# When condensation destabilises a SiGe film

Oxidation that consumes the silicon of a Si$_{1-x}$Ge$_x$ film and rejects its germanium makes the film thinner and richer in germanium. This process is called condensation. Take a film of thickness $H_0$ = 10 nm and germanium fraction $x_0$ = 0.25, thinned to $H_1$ = 5 nm. At what thickness does a dislocation that threads the film begin to glide, and how does that thickness move when one condition is changed? At each prompt, settle on a sign and a rough size before reading on.

## Premises

1. The composition is uniform through the film, and no germanium enters the oxide or the base beneath. The inventory $Q=xH$ is therefore conserved, here at 2.50 nm. Since $x\le 1$, thinning ends at $H=Q$ at the latest.
2. The film is coherent with a thick base that imposes the in-plane lattice spacing of silicon. Its compressive strain has magnitude $mx$, with constant $m$.
3. Film and base are isotropic and linearly elastic, with the same shear modulus $\mu$ and Poisson ratio $\nu$, independent of $x$. The oxide carries no load, so the top of the film is a free surface.
4. One threading dislocation already crosses the film. It glides without friction and lays down a straight misfit segment at the lower interface. The film normal is $[001]$, the glide plane is $(111)$, the segment lies along $[1\bar{1}0]$, and the Burgers vector, of length $b$, lies along $[10\bar{1}]$ with the sense that relieves the strain.
5. The elastic energy of the segment is counted between a core radius $b/a$ and an outer radius $H$, with $H>b$. The pure number $a$ absorbs the core energy.

The assumed parameters are $m$ = 0.04, $b$ = 0.4 nm, $\mu$ = 60 GPa, $\nu$ = 0.25 and $a$ = 4. Every number below belongs to this model film. The film is called *stable* if lengthening the misfit segment raises the energy and *unstable* if it lowers the energy.

## The two forces

> **Predict.** Halving the thickness doubles the strain. What happens to the force that drives the dislocation?

Hooke's law with no stress normal to the film gives a biaxial stress of magnitude

$$\sigma=Mmx,\qquad M=2\mu\,\frac{1+\nu}{1-\nu}.$$

Let the glide plane make an angle $\theta$ with the film plane. A unit advance of the dislocation sweeps an area $H/\sin\theta$. The traction on that area has magnitude $\sigma\sin\theta$ and lies in the film plane, perpendicular to the misfit segment. Call the component of the Burgers vector along this direction $b_e$; premise 4 gives $b_e=b/2$. The work per unit advance is traction times area times $b_e$:

$$F=\sigma H b_e=Mm\,xH\,b_e=MmQb_e .$$

The driving force does not change. The doubled stress acts on half the area.

> **Predict.** Does the resistance stay constant too?

The resistance $T$ is the energy per unit length of the new segment. The Burgers vector makes an angle $\pi/3$ with the segment, so its screw part is $b/2$ and its edge part is $\sqrt3\,b/2$. In isotropic elasticity the two parts contribute their squares times $\mu/4\pi$ and $\mu/[4\pi(1-\nu)]$ respectively, multiplied by the logarithm of the ratio of outer to inner radius. Their sum is

$$T=K\ln\frac{aH}{b},\qquad K=\frac{\mu b^2(1-\nu/4)}{4\pi(1-\nu)} .$$

In a thinner film the free surface is closer to the segment and cuts off its strain field at a smaller outer radius (premises 3 and 5), so the resistance falls. With $K$ = 0.955 nN, halving the thickness removes $K\ln 2$ = 0.662 nN.

## The threshold

> **Predict.** The drive is constant and the resistance falls. Is the film unstable above a certain thickness or below it?

Define the net force $G=F-T$, positive when the film is unstable, and the length

$$\ell=\frac{K}{Mmb_e}=\frac{b\,(1-\nu/4)}{4\pi(1+\nu)\,m}.$$

Then

$$\frac{G}{K}=\frac{Q}{\ell}-\ln\frac{aH}{b}=\ln\frac{H^*}{H},$$

where

$$\boxed{H^*=\frac{b}{a}\exp\!\left(\frac{MmQb_e}{K}\right)=\frac{b}{a}\,e^{S},\qquad S=\frac{Q}{\ell}.}$$

The film is unstable **below** $H^*$. A film that starts with $H_0>H^*$ is stable at first, and condensation can make it unstable provided that $H^*>Q$.

For the reference film $\ell$ = 0.597 nm, $S$ = 4.19 and $H^*$ = 6.59 nm, which lies between $H_1$ and $H_0$. The forces in the table are those in the coherent film, before a misfit segment has relaxed it.

| Stage | $H$ (nm) | $x$ | $F$ (nN) | $T$ (nN) | $G$ (nN) |
|---|---|---|---|---|---|
| Start | 10 | 0.25 | 4 | 4.40 | −0.398 |
| Threshold | 6.59 | 0.379 | 4 | 4 | 0 |
| End | 5 | 0.500 | 4 | 3.74 | 0.264 |

Differentiating the logarithm of $H^*$ gives the rule for small changes:

$$\frac{\delta H^*}{H^*}\simeq\delta\ln\frac{b}{a}+S\left(\frac{\delta Q}{Q}-\frac{\delta\ell}{\ell}\right).$$

A relative change in $Q$ or $\ell$ is amplified by the factor $S$, whereas a relative change in $a$ is not. From here on, $H^*$ and $S$ denote the reference values and $H'$ the threshold after a change. A higher threshold means that instability sets in earlier.

## Change 1: more germanium

> **Predict.** The starting fraction rises from 0.25 to 0.26, by 4.0 %, at the same thickness. Does the threshold move by more or less than that percentage, and which way?

**Reasoning.** The larger inventory raises the drive and leaves the resistance at each thickness unchanged. The two forces then balance in a thicker film. The rule predicts a rise of $S$ times 4.0 %, or 16.8 %.

**Calculation.** The boxed result gives $H'=H^*\exp(S\,\delta Q/Q)$ = 7.80 nm, a rise of 18.2 %. Because $m$ and $Q$ enter as a product, the same relative increase in $m$ has the same effect.

A film starts stable and ends unstable when

$$\ell\ln\frac{aH_1}{b}<Q<\ell\ln\frac{aH_0}{b}.$$

For the given thicknesses this confines $x_0$ to the range from 0.233 to 0.275. A leaner film is stable throughout the run, and a richer one is unstable before oxidation begins.

The starting fraction $x_0$ is varied in the plot of the threshold $H'$, with $H_0$ = 10 nm and the assumed parameters held fixed. The exact threshold rises exponentially and crosses the whole run, from $H_1$ to $H_0$, between the vertical lines at $x_0$ = 0.233 and 0.275. The first-order rule is its tangent at the reference value $x_0$ = 0.25 and underestimates the threshold on both sides.

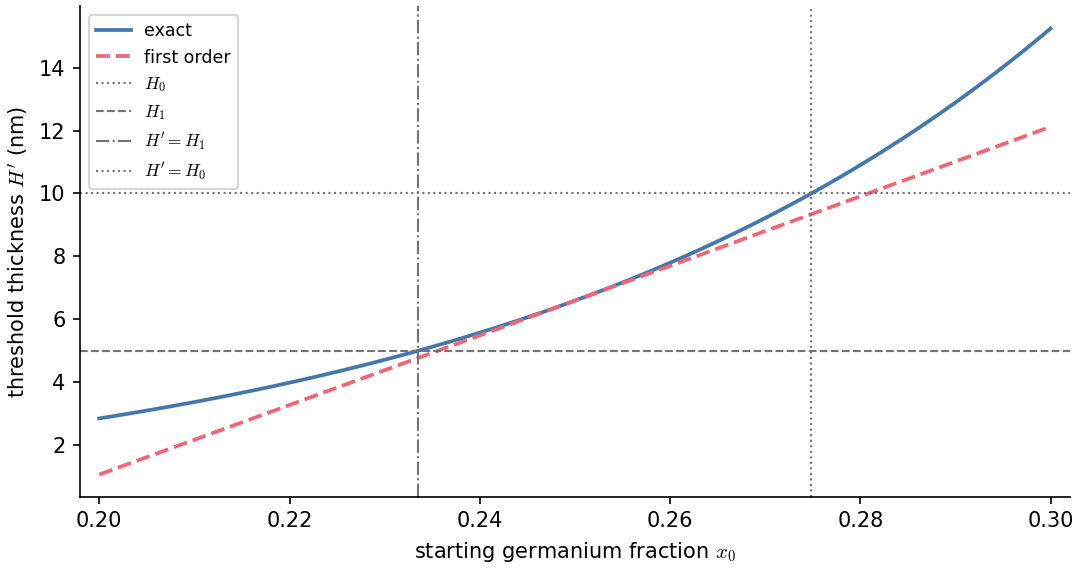

## Change 2: another starting thickness

> **Predict.** One film starts at 9 nm with the reference composition. Another starts at 12.5 nm with $x_0$ = 0.20. Which of them has a shifted threshold?

**Reasoning.** The starting thickness enters the threshold through $Q$ alone. The first film holds 10 % less germanium, so its threshold should fall, to first order by 41.9 %. The second film has the reference inventory, so its threshold should not move.

**Calculation.** The first film has $H'$ = 4.34 nm, a fall of 34.2 %. This lies below $H_1$, so the film is stable throughout the run. The second has $H'=H^*$. Its resistance starts higher by 0.213 nN, but it loses that extra margin on the way down to 10 nm, where it becomes identical to the reference film.

> **Predict.** Can a film remain stable all the way to pure germanium?

The resistance is lowest at the last accessible thickness, $H=Q$, so the condition is

$$\ell\ln\frac{aQ}{b}-Q>0 .$$

The left side is concave in $Q$, positive at $Q=b$ for the assumed parameters, and negative at large $Q$. It therefore has one zero above $b$, found numerically at $Q_c$ = 1.69 nm. For $b<Q<Q_c$ the threshold lies below $Q$ and cannot be reached. At the reference composition this requires a starting thickness below 6.74 nm.

## Change 3: elastic constants and core

> **Predict.** The shear modulus is raised to an assumed 75 GPa. Does the stiffer film become unstable earlier?

**Reasoning.** Both $M$ and $K$ are proportional to $\mu$, so drive and resistance grow by the same factor. Their crossing should stay where it was.

**Calculation.** The modulus cancels from $\ell$, and $H'=H^*$. The net force at the end of the run keeps its sign and grows from 0.264 nN to 0.330 nN.

> **Predict.** Now the Poisson ratio is raised to an assumed 0.3 at the reference shear modulus. Does this change cancel too?

**Reasoning.** The factor $1/(1-\nu)$ is common to both forces and cancels. Of the remaining factors, $1+\nu$ raises the drive and $1-\nu/4$ lowers the resistance. Both raise the threshold:

$$\frac{\delta H^*}{H^*}\simeq S\left(\frac{1}{1+\nu}+\frac{1}{4-\nu}\right)\delta\nu ,$$

which predicts a rise of 22.3 %.

**Calculation.** The length $\ell$ falls to 0.566 nm. The threshold becomes 8.27 nm, a rise of 25.4 %.

> **Predict.** The core parameter is halved to an assumed $a$ = 2. Is the film still stable at the start?

**Reasoning.** Doubling the core radius removes $K\ln 2$ from the resistance at every thickness, which is as much as the whole reference run removes. The new film should thus start with the net force at which the reference film ends, and that force is positive.

**Calculation.** Since the threshold is proportional to $1/a$, it doubles to 13.2 nm, above $H_0$. The film is unstable from the start, with $G$ = 0.264 nN. The stability of the reference film at $H_0$ thus depends on the assumed core parameter, but the rise of $G$ during thinning, $K\ln(H_0/H_1)$, does not.

## Change 4: germanium leaks into the oxide

> **Predict.** Premise 1 is relaxed so that the oxide keeps a fraction $k$ = 0.05 of the germanium in each slice it consumes. Which way does the threshold move?

**Reasoning.** A thickness change $dH$ now changes the inventory by $dQ=kx\,dH=kQ\,dH/H$. Integration gives $Q(H)=x_0H_0\,(H/H_0)^k$, so the drive falls during thinning and instability is delayed.

At the old threshold, $F/K$ has dropped by $kS\ln(H_0/H^*)$ to first order in $k$. The resistance $T/K$ must drop by the same amount, and its change equals the change in $\ln H$. Hence

$$\frac{\delta H^*}{H^*}\simeq-kS\ln\frac{H_0}{H^*},$$

a predicted fall of 8.72 %.

**Calculation.** The net force is now

$$\frac{G}{K}=S\left(\frac{H}{H_0}\right)^{k}-\ln\frac{aH}{b}.$$

This is convex in $\ln H$ and negative at $H_0$, so it has at most one zero below $H_0$. Solving numerically gives $H'$ = 5.92 nm, a fall of 10.3 %.

The net force at $H_1$ is negative when $k$ exceeds

$$k_c=\frac{\ln\left[S/\ln(aH_1/b)\right]}{\ln(H_0/H_1)},$$

which is 0.0986. By convexity the film is then stable throughout the run. At $k=k_c$ the run loses 6.61 % of the germanium.

> **Predict.** Can the leak be large enough that thinning makes the film more stable?

At the start, the slope of $G/K$ with respect to $\ln H$ is $kS-1$. For $k>1/S$ = 0.239 the slope is positive, and the first thinning lowers the net force. This range includes $k=1$, which is thinning at fixed composition. The loss of stability in condensation therefore comes from retaining the germanium while the film thins.

## Change 5: a base with a wider lattice

> **Predict.** Germanium is conserved again, but the base has the lattice spacing of an alloy with fraction $x_s$ = 0.02. Is the drive still constant, and where does the threshold go?

**Reasoning.** The strain becomes $m(x-x_s)$, so $F=Mmb_e(Q-x_sH)$. The drive is lower than in the reference film at every thickness, but it now grows during thinning. At the old threshold, $F/K$ is reduced by $x_sH^*/\ell$. The argument of Change 4 gives

$$\frac{\delta H^*}{H^*}\simeq-\frac{x_sH^*}{\ell},$$

a predicted fall of 22.1 %.

**Calculation.** The net force is

$$\frac{G}{K}=\ln\frac{H^*}{H}-\frac{x_sH}{\ell}.$$

It vanishes where $H'\exp(x_sH'/\ell)=H^*$. With the principal branch of the Lambert function, defined by $W(z)\,e^{W(z)}=z$, the solution is

$$H'=\frac{\ell}{x_s}\,W\!\left(\frac{x_sH^*}{\ell}\right).$$

This gives 5.49 nm, a fall of 16.8 %, so the film still becomes unstable before the run ends. The threshold reaches $H_1$ at $x_s=(\ell/H_1)\ln(H^*/H_1)$ = 0.0330.

## The responses compared

| Change | Threshold (nm) | Shift (%) | State during thinning to 5 nm |
|---|---|---|---|
| Reference film | 6.59 | 0 | turns unstable |
| $x_0$ = 0.26 | 7.80 | +18.2 | turns unstable |
| $H_0$ = 9 nm, same $x_0$ | 4.34 | −34.2 | stable throughout |
| $H_0$ = 12.5 nm, same $Q$ | 6.59 | 0 | turns unstable |
| $\mu$ = 75 GPa | 6.59 | 0 | turns unstable |
| $\nu$ = 0.3 | 8.27 | +25.4 | turns unstable |
| $a$ = 2 | 13.2 | +100 | unstable from the start |
| $k$ = 0.05 | 5.92 | −10.3 | turns unstable |
| $x_s$ = 0.02 | 5.49 | −16.8 | turns unstable |